# Direct-injection efficiency of a hybrid readout pixel

In a hybrid pixel, a photodiode on one chip is wired to a readout transistor on a silicon chip. With direct injection the diode feeds the source of that transistor, and the drain current is integrated on a capacitor. A change of photocurrent divides between the transistor and the diode's own resistance and capacitance. The **injection efficiency** is the fraction of that change which passes through the transistor.

## Circuit and conventions

- The elementary charge is $q>0$. Diode and transistor share the temperature $T$, and $U_T=kT/q$ is the thermal voltage.
- The transistor is an n-channel MOSFET. Its gate, source and drain voltages $V_G$, $V_S$, $V_D$ are measured from the bulk. Gate and bulk are held fixed unless stated otherwise. The conventional current $I$ flows from drain to source and is taken to follow the voltages without delay.
- The diode's cathode is joined to the source, and its anode is held at $V_A$, so $V=V_S-V_A$ is the reverse bias. The diode carries $I_{ph}+I_{dk}(V)$ from cathode to anode. The photocurrent $I_{ph}$ is taken to be independent of $V$, and $I_{dk}$ is the dark current.
- The dynamic resistance $R_d>0$ is defined by $1/R_d=dI_{dk}/dV$ at the operating point.
- $C$ is the total capacitance from the source node to fixed potentials, taken as constant. There is no capacitance between source and drain.
- The drain is joined to an integration capacitor $C_{int}$, which is reset to a positive voltage and then discharged by $I$ for a time $t_i$.
- Lower-case $v$, $i$ and $i_{ph}$ are small changes of $V$, $I$ and $I_{ph}$ about a steady operating point. The injection efficiency is $\eta=i/i_{ph}$.

## Problem 1. The subthreshold current

A long channel of length $L$ and width $W$ lies on a p-type bulk. Its electrons obey Boltzmann statistics, have a constant mobility $\mu$ and do not recombine. Their number per area is

$$N=N_0\,e^{(\psi_s-V_c)/U_T},$$

where $\psi_s$ is the surface potential and $N_0$ is taken as constant. The quasi-Fermi potential $V_c$ equals $V_S$ at the source end and $V_D$ at the drain end. Without interface traps, the charge balance of the gate is

$$C_{ox}(V_G-V_{FB}-\psi_s)=Q_{dep}(\psi_s)+qN. \tag{1}$$

Here $C_{ox}$ is the oxide capacitance per area, $V_{FB}$ the flat-band voltage and $Q_{dep}$ the magnitude of the depletion charge per area. Find $I$ in weak inversion, defined by dropping $qN$ from (1).

**Solution.** Without $qN$, equation (1) fixes $\psi_s$ in terms of $V_G$, so $\psi_s$ has the same value all along the channel. There is then no field along the channel, and the electrons move by diffusion.

A steady flux without recombination is the same at every point, so $N$ varies linearly from $N_S$ at the source to $N_D$ at the drain. With the Einstein relation $D=\mu U_T$,

$$I=q\mu U_T\frac{W}{L}(N_S-N_D)=I_0\,e^{\psi_s/U_T}\left(e^{-V_S/U_T}-e^{-V_D/U_T}\right), \tag{2}$$

where $I_0=q\mu U_TN_0W/L$. For $V_D>V_S$ the electrons travel from source to drain, and $I$ is positive.

## Problem 2. The conductance seen by the diode

(a) Find the source conductance $g_s=-\partial I/\partial V_S$ at fixed gate and bulk. (b) Compare it with the gate transconductance $g_m=\partial I/\partial V_G$, and find what changes if the bulk is tied to the source. (c) Express the weak-inversion premise as a condition on $I$.

**Solution.** (a) Write $V_{DS}=V_D-V_S$ and $g_d=\partial I/\partial V_D$. Differentiating (2) at fixed $\psi_s$ gives

$$g_s=\frac{I}{U_T\left(1-e^{-V_{DS}/U_T}\right)},\qquad \frac{g_d}{g_s}=e^{-V_{DS}/U_T}.$$

From here on we take the transistor to be in saturation, $V_{DS}\gg U_T$, and drop this exponential. The falling voltage on $C_{int}$ then has no effect on the current, and

$$I=I_0\,e^{(\psi_s-V_S)/U_T},\qquad g_s=\frac{I}{U_T}=\frac{qI}{kT}. \tag{3}$$

At a given current and temperature, $g_s$ is independent of $W/L$, $\mu$ and $C_{ox}$.

(b) Define $C_{dep}=dQ_{dep}/d\psi_s$. Differentiating (1) without $qN$ gives

$$\frac{d\psi_s}{dV_G}=\frac1n,\qquad n=1+\frac{C_{dep}}{C_{ox}},\qquad g_m=\frac{I}{nU_T}.$$

The slope factor $n$ enters $g_m$ because the gate acts through a capacitive divider. It is absent from $g_s$ because the source voltage shifts the quasi-Fermi potential directly.

If the bulk is tied to the source, raising both by $v$ leaves the source-to-bulk voltage at zero and lowers the gate-to-bulk voltage by $v$. The diode then sees $g_m=g_s/n$ in place of $g_s$.

(c) Restore $qN$ in (1) at fixed $V_G$. To first order it lowers $\psi_s$ by $qN/(nC_{ox})$, a shift that is largest at the source. In saturation (2) gives $qN_S=IL/(\mu U_TW)$, so

$$\frac{|\delta\psi_s|}{U_T}=\frac{I}{I_w},\qquad I_w=n\mu C_{ox}U_T^2\,\frac{W}{L}. \tag{4}$$

Since $\psi_s/U_T$ stands in the exponent of (3), weak inversion requires $I\ll I_w$.

## Problem 3. The low-frequency efficiency

Write the current balance of the source node and linearise it. Find the efficiency $\eta_0$ for a slow change of photocurrent, and the condition for it to reach a target value $\eta_*<1$.

**Solution.** The transistor delivers $I$ to the node, and the diode draws $I_{ph}+I_{dk}$ from it. Kirchhoff's current law gives

$$C\frac{dV}{dt}=I-I_{ph}-I_{dk}(V). \tag{5}$$

In the steady state $I=I_{ph}+I_{dk}$, so the current that sets $g_s$ includes the dark current. For $|v|\ll U_T$, and with $I_{dk}$ replaced by its tangent, the changes are $i=-g_sv$ in the transistor and $v/R_d$ in the dark current. Hence

$$C\frac{dv}{dt}=-\left(g_s+\frac1{R_d}\right)v-i_{ph}. \tag{6}$$

For a slow change the left side vanishes and $v=-i_{ph}/(g_s+1/R_d)$. Extra light therefore pulls the source down, which raises the transistor current and lowers the dark current. Multiplying $v$ by $-g_s$ gives

$$\boxed{\eta_0=\frac{g_sR_d}{1+g_sR_d}} \tag{7}$$

This is a current divider between the conductances $g_s$ and $1/R_d$. The remaining fraction, $1/(1+g_sR_d)$, returns through the diode.

By (3), $g_sR_d=IR_d/U_T$. Solving $\eta_0\ge\eta_*$ for the resistance gives

$$R_d\ge\frac{\eta_*}{1-\eta_*}\,\frac{U_T}{I}. \tag{8}$$

At fixed temperature, a tenth of the current needs ten times the resistance for the same efficiency.

## Problem 4. The bandwidth

Let the photocurrent vary as $e^{j\omega t}$, with $j^2=-1$. Find $\eta(\omega)$ and the frequency $f_c$ at which $|\eta|^2$ has fallen to half its low-frequency value. Does the change of bandwidth caused by lowering $R_d$ increase the signal at any frequency?

**Solution.** In (6), $d/dt$ becomes $j\omega$, so $v=-i_{ph}/(g_s+1/R_d+j\omega C)$. With $i=-g_sv$,

$$\eta(\omega)=\frac{g_sR_d}{1+g_sR_d+j\omega R_dC}=\frac{\eta_0}{1+j\omega\tau},\qquad \tau=\frac{R_dC}{1+g_sR_d}. \tag{9}$$

Thus $|\eta|^2=\eta_0^2/(1+\omega^2\tau^2)$, which is halved at $\omega\tau=1$:

$$\boxed{f_c=\frac{1}{2\pi\tau}=\frac{1+g_sR_d}{2\pi R_dC}} \tag{10}$$

The node relaxes through the transistor and the diode in parallel. Multiplying (7) by (10) removes the diode resistance:

$$\eta_0f_c=\frac{g_s}{2\pi C}.$$

At fixed $g_s$ and $C$, lowering $R_d$ widens the band by the same factor by which it lowers $\eta_0$. The magnitude

$$|\eta|=\frac{g_s}{\sqrt{(g_s+1/R_d)^2+\omega^2C^2}}$$

falls at every frequency when $1/R_d$ grows, so the wider band brings no gain in signal.

## Problem 5. The charge collected in one frame

The photocurrent rises by a small constant amount $i_{ph}$ at the start of an integration and returns to its old value at $t=t_i$. What fraction $\eta_Q$ of the extra photocharge $i_{ph}t_i$ is collected in this frame? How much arrives later?

**Solution.** Multiplying (6) by $-g_s\tau/C$ gives $\tau\,di/dt=\eta_0i_{ph}-i$. With $i(0)=0$, the solution during the frame is

$$i(t)=\eta_0i_{ph}\left(1-e^{-t/\tau}\right). \tag{11}$$

Integrating from $0$ to $t_i$ and dividing by $i_{ph}t_i$ gives

$$\eta_Q=\eta_0\left[1-\frac{\tau}{t_i}\left(1-e^{-t_i/\tau}\right)\right]. \tag{12}$$

After the light returns to its old level, the current decays as $i(t_i)\,e^{-(t-t_i)/\tau}$. This tail carries the charge $\eta_0i_{ph}\tau(1-e^{-t_i/\tau})$, which equals the shortfall $(\eta_0-\eta_Q)\,i_{ph}t_i$.

The resistance and the capacitance therefore act differently. The fraction $1-\eta_0$ of the photocharge is lost through $R_d$, while the fraction $\eta_0-\eta_Q$ is delayed by $C$ and passes through the transistor after the frame has ended.

## Problem 6. The operating point with an ideal diode

Take the ideal diode law $I_{dk}=I_s(1-e^{-V/U_T})$, whose resistance at zero bias is $R_0=U_T/I_s$. Solve (5) without linearising, first in the steady state and then after a step of photocurrent. Compare with (7) and (9), and specialise to zero bias.

**Solution.** Put $x=e^{-V/U_T}$. By (3), $I=I_1x$, where $I_1=I_0e^{(\psi_s-V_A)/U_T}$ is the transistor current at zero diode bias and is set by the gate. Equation (5) becomes

$$C\frac{dV}{dt}=(I_1+I_s)\,x-(I_{ph}+I_s).$$

The steady state has $x=(I_{ph}+I_s)/(I_1+I_s)$, and its current is

$$I_\infty=\frac{I_1}{I_1+I_s}\,(I_{ph}+I_s). \tag{13}$$

At fixed gate voltage this is linear in $I_{ph}$, with slope $I_1/(I_1+I_s)$. For comparison, the small-signal conductances are $g_s=I_1x/U_T$ and $1/R_d=I_sx/U_T$. Inserting them in (7) and (9) gives

$$\eta_0=\frac{I_1}{I_1+I_s},\qquad \tau=\frac{CU_T}{I_{ph}+I_s}. \tag{14}$$

The efficiency agrees with the slope of (13). Raising the gate voltage raises $I_1$ and hence $\eta_0$, but leaves $\tau$ unchanged.

For the transient, use $dI/dt=-(I/U_T)\,dV/dt$. With $I_\infty$ and $\tau$ evaluated at the photocurrent after the step, the node equation becomes a logistic equation:

$$\frac{dI}{dt}=\frac{I}{\tau}\left(1-\frac{I}{I_\infty}\right),\qquad I(t)=\frac{I_\infty}{1+\left[I_\infty/I(0)-1\right]e^{-t/\tau}}.$$

For a small step, $I(0)=I_\infty-\eta_0i_{ph}$, and expansion to first order in $i_{ph}$ returns (11).

Zero bias means $x=1$, which requires the gate setting $I_1=I_{ph}$. Then $R_d=R_0$ and

$$\eta_0=\frac{I_{ph}}{I_{ph}+I_s},\qquad f_c=\frac{I_{ph}+I_s}{2\pi CU_T}. \tag{15}$$

At this point the dark current vanishes and the whole background passes through the transistor, $I=I_{ph}$, although $\eta_0<1$. The efficiency is the slope $dI/dI_{ph}$ and must be kept apart from the ratio $I/I_{ph}$.

## Problem 7. A model InSb pixel

An InSb pixel at 80 K carries a background photocurrent of 1 nA, and its gate is set for zero diode bias. The static dielectric constant of InSb is $\varepsilon_r$ = 17.9 (compiled value at 300 K, Rakita 2019), which we assume to hold at the operating temperature too. The diode is modelled as an ideal, one-sided abrupt junction. All parameters in the table are assumed, so the results below belong to this model pixel.

| Assumed parameter | Value |
|---|---|
| Zero-bias resistance $R_0$ | 100 MΩ |
| Side $a$ of the square junction | 20 µm |
| Doping $N_B$ of the lightly doped side | 10¹⁵ cm⁻³ |
| Built-in potential $V_{bi}$ | 0.15 V |
| Interconnect and source capacitance $C_p$ | 50 fF |
| Channel mobility $\mu$ | 1000 cm²/(V s) |
| Oxide capacitance $C_{ox}$ | 5 fF/µm² |
| Aspect ratio $W/L$ | 4 |
| Slope factor $n$, constant | 1.5 |
| Integration capacitance $C_{int}$ | 2 pF |
| Integration time $t_i$ | 1 ms |
| $V_{DS}$ just after reset | 1 V |

Find the node capacitance, and check the premises of weak inversion and saturation.

**Solution.** In the depletion approximation, the junction width and capacitance at zero bias are

$$w_d=\sqrt{\frac{2\varepsilon_r\varepsilon_0V_{bi}}{qN_B}},\qquad C_j=\frac{\varepsilon_r\varepsilon_0a^2}{w_d}.$$

They come to $w_d$ = 0.545 µm and $C_j$ = 116 fF. The node capacitance is $C=C_j+C_p$ = 166 fF.

The thermal voltage is $U_T$ = 6.89 mV, and (4) gives $I_w$ = 143 nA. At zero bias $I=I_{ph}$, so $I/I_w$ = 0.0070, which meets the weak-inversion condition.

During one frame the drain falls by $It_i/C_{int}$ = 0.500 V and ends at $V_{DS}$ = 0.500 V. This is 72.5 times $U_T$, so the transistor stays in saturation throughout the frame.

## Problem 8. Efficiency and bandwidth of the InSb pixel

For the pixel of Problem 7, find (a) $\eta_0$, $f_c$ and $\eta_Q$; (b) the resistance needed for $\eta_*$ = 0.99 at zero bias; (c) the efficiency with the bulk tied to the source at the same operating point; (d) the efficiency when the gate is off its setting by ±5 mV; (e) the results for backgrounds ten and a hundred times weaker, with the gate readjusted to zero bias.

**Solution.** (a) Equation (3) gives $g_s$ = 145 nS, an input resistance $1/g_s$ of 6.89 MΩ. With $R_d=R_0$, the product $g_sR_d$ is 14.5. Equations (7) and (10) then give

**$\eta_0$ = 0.9355 and $f_c$ = 148 kHz.**

The diode's saturation current is $I_s=U_T/R_0$ = 68.9 pA, and (15) yields the same two values from it. The time constant is $\tau$ = 1.07 µs, so (12) gives $\eta_Q$ = 0.9345. Of the extra photocharge, 6.4 % is lost through the diode and 0.10 % arrives after the frame.

(b) By (8), the resistance must be at least 682 MΩ, which is 6.82 times the assumed value.

(c) Replacing $g_s$ by $g_s/n$ in (7) lowers the efficiency to 0.906.

(d) A gate offset $\Delta V_G$ shifts $\psi_s$ by $\Delta V_G/n$, so $I_1=I_{ph}\,e^{\Delta V_G/(nU_T)}$. Equation (14) gives $\eta_0$ = 0.959 for the positive offset, which reverse-biases the diode, and 0.899 for the negative offset, which forward-biases it. At constant $C$ the bandwidth is the same in both cases.

(e) At zero bias, $R_0$ and $C$ keep their values while $g_s$ scales with the background:

| $I_{ph}$ (nA) | $g_sR_0$ | $\eta_0$ | $f_c$ (kHz) | $\eta_Q$ |
|---|---|---|---|---|
| 1 | 14.5 | 0.9355 | 148 | 0.9345 |
| 0.1 | 1.45 | 0.5919 | 23.4 | 0.5879 |
| 0.01 | 0.145 | 0.1267 | 11.0 | 0.1248 |

A weaker background lowers both the efficiency and the bandwidth. By (15), $\eta_0$ falls to 1/2 at $I_{ph}=I_s$. As the background vanishes, $\eta_0$ tends to zero and $f_c$ tends to $1/(2\pi R_0C)$ = 9.57 kHz. At the background of 1 nA, the transistor's conductance raises the bandwidth above this value by the factor $1+g_sR_0$ = 15.5 and takes 93.6 % of a slow signal to the integration capacitor.

The magnitude $|\eta|$ of the injection efficiency, from (9), is plotted against frequency for the three backgrounds of the table, at zero bias with $T$ = 80 K, $R_0$ = 100 MΩ and $C$ = 166 fF. Each curve is flat at $\eta_0$ well below its $f_c$ and falls as $g_s/(2\pi fC)$ well above it. As the background weakens, the plateau drops and the corner moves down towards the marked limit of 9.57 kHz, which is set by $R_0C$ alone.

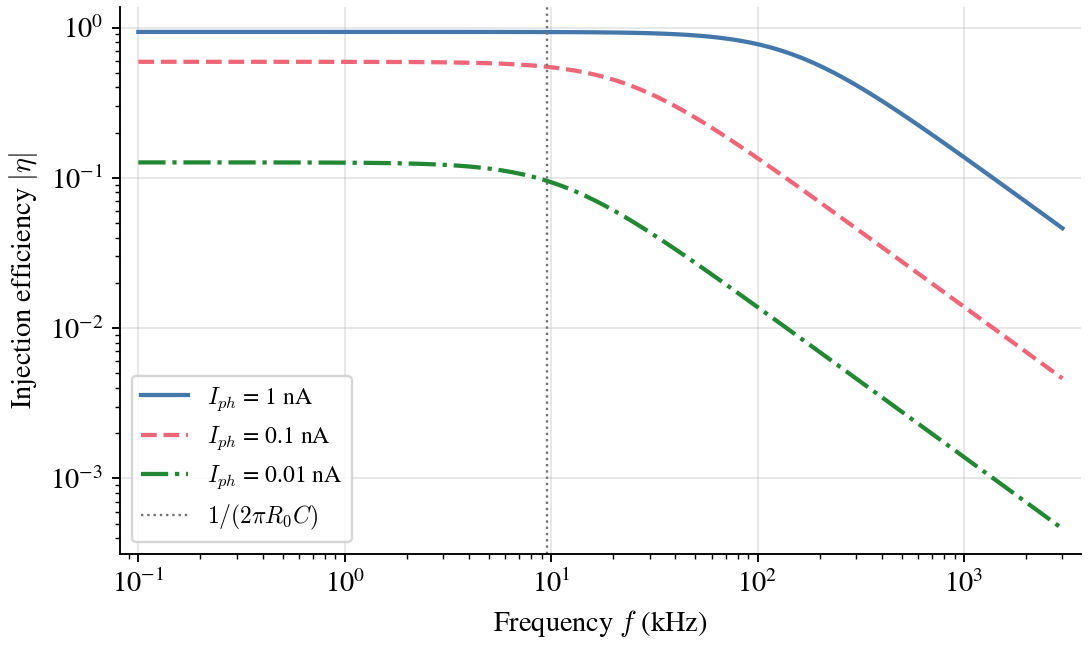

